## Notes on $D=a^2(G_h+2G_x)$

**The annotated statement.** An adatom on an fcc (001) terrace rests in a fourfold hollow. The hollows form a square lattice of spacing $a$, the nearest-neighbour distance of the crystal. The adatom hops to each of its four nearest hollows at rate $G_h$, and it exchanges with a surface atom towards each of four diagonal hollows at rate $G_x$. Then $D=a^2(G_h+2G_x)$, exchange dominates $D$ where $G_x>G_h/2$, and exchange alone visits one c(2×2) sublattice.

**Conventions.** The axes $x,y$ follow the two close-packed directions of the surface, and the position is $\mathbf R=a(m,n)$ with integers $m,n$. Both rates are per direction. The terrace is unbounded and free of defects, it carries one adatom unless a second is named, and each event is independent of earlier ones. The diffusion coefficient is defined by $\langle|\mathbf R|^2\rangle=4Dt$ for a start at the origin.

### Note 1, on "diagonal exchange"

**Problem 1.** In an exchange the adatom sinks into the site of a surface atom that touches it, and the expelled atom rises into the opposite hollow. Each atom has a net lateral shift of $a/\sqrt2$. Why does the length $\sqrt2\,a$ enter $D$?

**Solution.** Put the adatom in the hollow at the origin. The four surface atoms below it lie at $a(\pm\tfrac12,\pm\tfrac12)$. Take the one at $\mathbf c=a(\tfrac12,\tfrac12)$.

- The adatom moves from $0$ to $\mathbf c$.
- The expelled atom moves from $\mathbf c$ to $2\mathbf c=a(1,1)$.

Both shifts have length $|\mathbf c|=a/\sqrt2$. The event starts and ends with an intact surface layer plus one atom in a hollow. The occupied hollow has moved by $2\mathbf c$, whose length is $\sqrt2\,a$.

So $\mathbf R$ denotes the occupied hollow, and $D$ describes the motion of "the adatom" as a role that different atoms fill in turn. It does not describe a tagged atom.

The difference can be counted. Each event is an exchange with probability $p=G_x/(G_h+G_x)$. The mean number of hops that an arriving atom makes before its first exchange is therefore

$$\sum_{n=0}^{\infty}n(1-p)^n p=\frac{1-p}{p}=\frac{G_h}{G_x}.$$

### Note 2, on "hence $D$"

**Problem 2.** Derive $D$ from the eight displacements. Show where the cross terms between successive jumps go, and why one number suffices for all directions.

**Solution.** Let $\mathbf d$ run over the eight displacements, with rates $G_{\mathbf d}$. A jump changes $|\mathbf R|^2$ by $2\mathbf R\cdot\mathbf d+|\mathbf d|^2$. Since the rates do not depend on $\mathbf R$,

$$\frac{d}{dt}\langle|\mathbf R|^2\rangle=2\langle\mathbf R\rangle\cdot\sum_{\mathbf d}G_{\mathbf d}\,\mathbf d+\sum_{\mathbf d}G_{\mathbf d}|\mathbf d|^2 .$$

The first sum holds the cross terms. It vanishes because $\mathbf d$ and $-\mathbf d$ have equal rates. The second sum gives

$$4G_h a^2+4G_x(2a^2)=4a^2(G_h+2G_x).$$

Integration from $\mathbf R=0$ and comparison with $4Dt$ yield

$$\boxed{D=a^2(G_h+2G_x)}$$

The factor 2 is the squared length ratio of the two jumps.

For the direction, use the components. Two hops and all four exchanges change $x$ by $\pm a$, so

$$\sum_{\mathbf d}G_{\mathbf d}d_x^2=2G_ha^2+4G_xa^2=2D,$$

and the same holds for $y$. In $\sum G_{\mathbf d}d_xd_y$ the hops contribute zero, while the exchanges contribute $+a^2$ twice and $-a^2$ twice. The diffusion tensor is thus $D$ times the unit matrix.

### Note 3, on what $D$ leaves out

**Problem 3.** Find the decay rate of a density wave with wavevector $\mathbf q$. Recover $D$ from long waves, then evaluate the rate for the wave that alternates in sign from each hollow to its nearest neighbours.

**Solution.** The probability $P(\mathbf R,t)$ obeys

$$\frac{dP(\mathbf R)}{dt}=\sum_{\mathbf d}G_{\mathbf d}\,[P(\mathbf R-\mathbf d)-P(\mathbf R)].$$

Insert $P\propto e^{i\mathbf q\cdot\mathbf R-\lambda t}$ and write $u=q_xa$, $v=q_ya$. Opposite displacements combine into cosines:

$$\lambda=2G_h(2-\cos u-\cos v)+4G_x(1-\cos u\cos v).$$

To second order in $u$ and $v$, the first bracket is $(u^2+v^2)/2$, and so is the second. Hence

$$\lambda\simeq(G_h+2G_x)(u^2+v^2)=Dq^2,$$

in agreement with Problem 2.

The alternating wave $(-1)^{m+n}$ has $u=v=\pi$. There $\cos u\cos v=1$, and the exchange term drops out:

$$\lambda(\pi,\pi)=8G_h .$$

Two processes that merge into one sum in $D$ separate at this wavevector.

The exchange term drops out at $u=v=\pi$, whereas for long waves only the sum $G_h+2G_x$ counts. The plot follows $\lambda$ along $u=v$ in units of $D/a^2$, for hops alone, for equal shares of both processes in $D$, and for exchange alone. The three curves start out together and end at 8, 4 and 0.

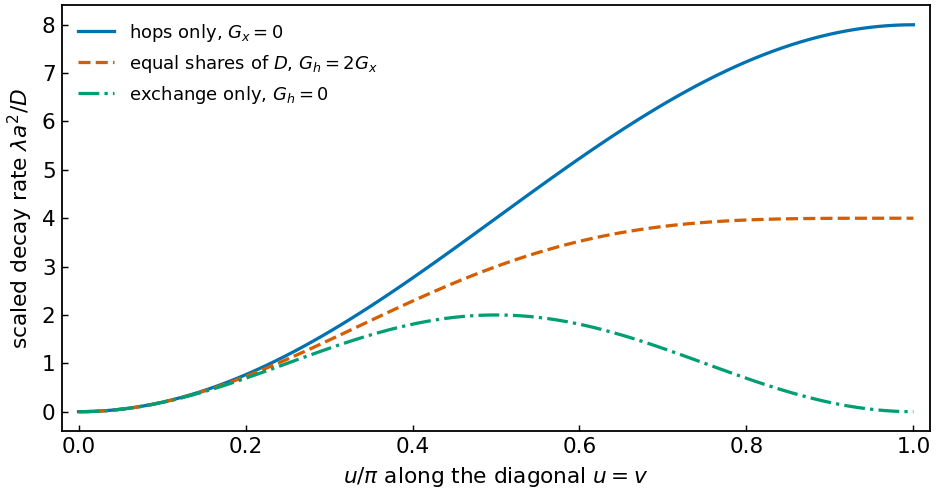

### Note 4, on "one c(2×2) sublattice"

**Problem 4.** Show that exchange alone reaches every site of one sublattice and no site of the other. Then find how long an adatom remembers its sublattice when hops are allowed, and what the rule implies for two adatoms.

**Solution.** An exchange changes $m$ and $n$ by $\pm1$ each, so $m+n$ changes by $0$ or $\pm2$. Its parity is conserved. From the origin, sites with odd $m+n$ are out of reach.

Conversely, let $m+n$ be even. Then

$$(m,n)=\frac{m+n}{2}(1,1)+\frac{m-n}{2}(1,-1)$$

has integer coefficients, so a finite chain of exchanges leads there. The sites with even $m+n$ form a square of side $2a$ with its centre occupied, which is the c(2×2) pattern. The confinement does not stop diffusion: with $G_h=0$, $D=2a^2G_x$.

A hop changes $m+n$ by $\pm1$ and so switches the sublattice. Let $S=P_{\rm even}-P_{\rm odd}$, with $S=1$ at the start. The total hop rate is $4G_h$ and each hop reverses the sign, so

$$\frac{dS}{dt}=-8G_hS,\qquad S=e^{-8G_ht}.$$

This is the rate $\lambda(\pi,\pi)$ of Problem 3. The memory time is $\tau=1/(8G_h)$. The root-mean-square distance covered in it is

$$\ell=\sqrt{4D\tau}=a\sqrt{\frac12+\frac{G_x}{G_h}} .$$

For two adatoms, consider the difference of their positions, $a(\Delta m,\Delta n)$. An exchange of either one conserves the parity of $\Delta m+\Delta n$. Nearest neighbours, a distance $a$ apart, have odd parity. Two adatoms that start on the same sublattice therefore cannot become nearest neighbours as long as every event is a diagonal exchange. One hop by either adatom lifts the ban.

### Note 5, on "exchange dominates"

**Problem 5.** Distinguish dominance in $D$ from dominance in the number of events. Translate the condition on $D$ into barriers, for $G_h=\nu e^{-E_h/k_BT}$ and $G_x=\nu e^{-E_x/k_BT}$ with a common prefactor $\nu$.

**Solution.** The shares of hops and exchanges in $D$ are

$$f_h=\frac{G_h}{G_h+2G_x},\qquad f_x=\frac{2G_x}{G_h+2G_x}.$$

The condition $f_x>\tfrac12$ means $2G_x>G_h$. The share of exchanges among events is $G_x/(G_h+G_x)$, which exceeds $\tfrac12$ when $G_x>G_h$. The two criteria leave a window:

| Range | Most events | Larger part of $D$ |
|---|---|---|
| $G_x<G_h/2$ | hops | hops |
| $G_h/2<G_x<G_h$ | hops | exchanges |
| $G_x>G_h$ | exchanges | exchanges |

With the common prefactor, $2G_x>G_h$ becomes

$$E_x<E_h+k_BT\ln2 .$$

Exchange can thus lead in $D$ even with the higher barrier, provided that the excess stays below $k_BT\ln2$.

### Note 6, on Al on Al(001)

**Problem 6.** Apply the results to a model of Al on Al(001) at 293 K. The assumed parameters are $a=$ 0.29 nm, $\nu=$ 10¹³ s⁻¹, $E_h=$ 0.6 eV and $E_x=$ 0.4 eV. Find $D$, the sublattice memory and the apparent activation energy $E_{\rm app}=k_BT^2\,d\ln D/dT$. Let $a$ follow the thermal expansion of bulk Al, and keep $\nu$, $E_h$ and $E_x$ independent of temperature.

**Solution.** The rates and the quantities built from them are:

| Quantity | Value in the model |
|---|---|
| $G_h$ | 478 s⁻¹ |
| $G_x$ | 1.32 × 10⁶ s⁻¹ |
| $D=a^2(G_h+2G_x)$ | 2.22 × 10⁻⁹ cm² s⁻¹ |
| hop share $f_h$ of $D$ | 1.81 × 10⁻⁴ |
| memory time $\tau=1/(8G_h)$ | 0.261 ms |
| memory distance $\ell$ | 15.2 nm |
| mean hops before the first exchange, $G_h/G_x$ | 3.63 × 10⁻⁴ |

Here $G_x>G_h$, so exchange leads by both criteria of Problem 5. During $\tau$ the adatom makes on average $4G_x\tau=$ 1380 exchanges. Hops add the fraction $f_h$ to the account of $D$, yet they alone set $\tau$, because exchanges conserve the sublattice.

For the apparent energy, differentiate $\ln D=2\ln a+\ln(G_h+2G_x)$. With $\alpha=d\ln a/dT$ and $k_BT^2\,dG_i/dT=E_iG_i$ for $i=h,x$,

$$E_{\rm app}=f_hE_h+f_xE_x+2\alpha k_BT^2
=E_x+f_h(E_h-E_x)+2\alpha k_BT^2 .$$

The compiled value for Al is $\alpha=$ 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). The two corrections to $E_x$ are

- from hops, $f_h(E_h-E_x)=$ 0.0363 meV;
- from expansion, $2\alpha k_BT^2=$ 0.342 meV.

In this model the stretching of the jump length changes the apparent energy more than the hops do. The sum is $E_{\rm app}=$ 0.40038 eV. The expansion term rests on the compiled value and on the premise that the terrace expands with the bulk. The rates, $D$, $\tau$, $\ell$ and the hop correction rest on the assumed parameters and belong to the model.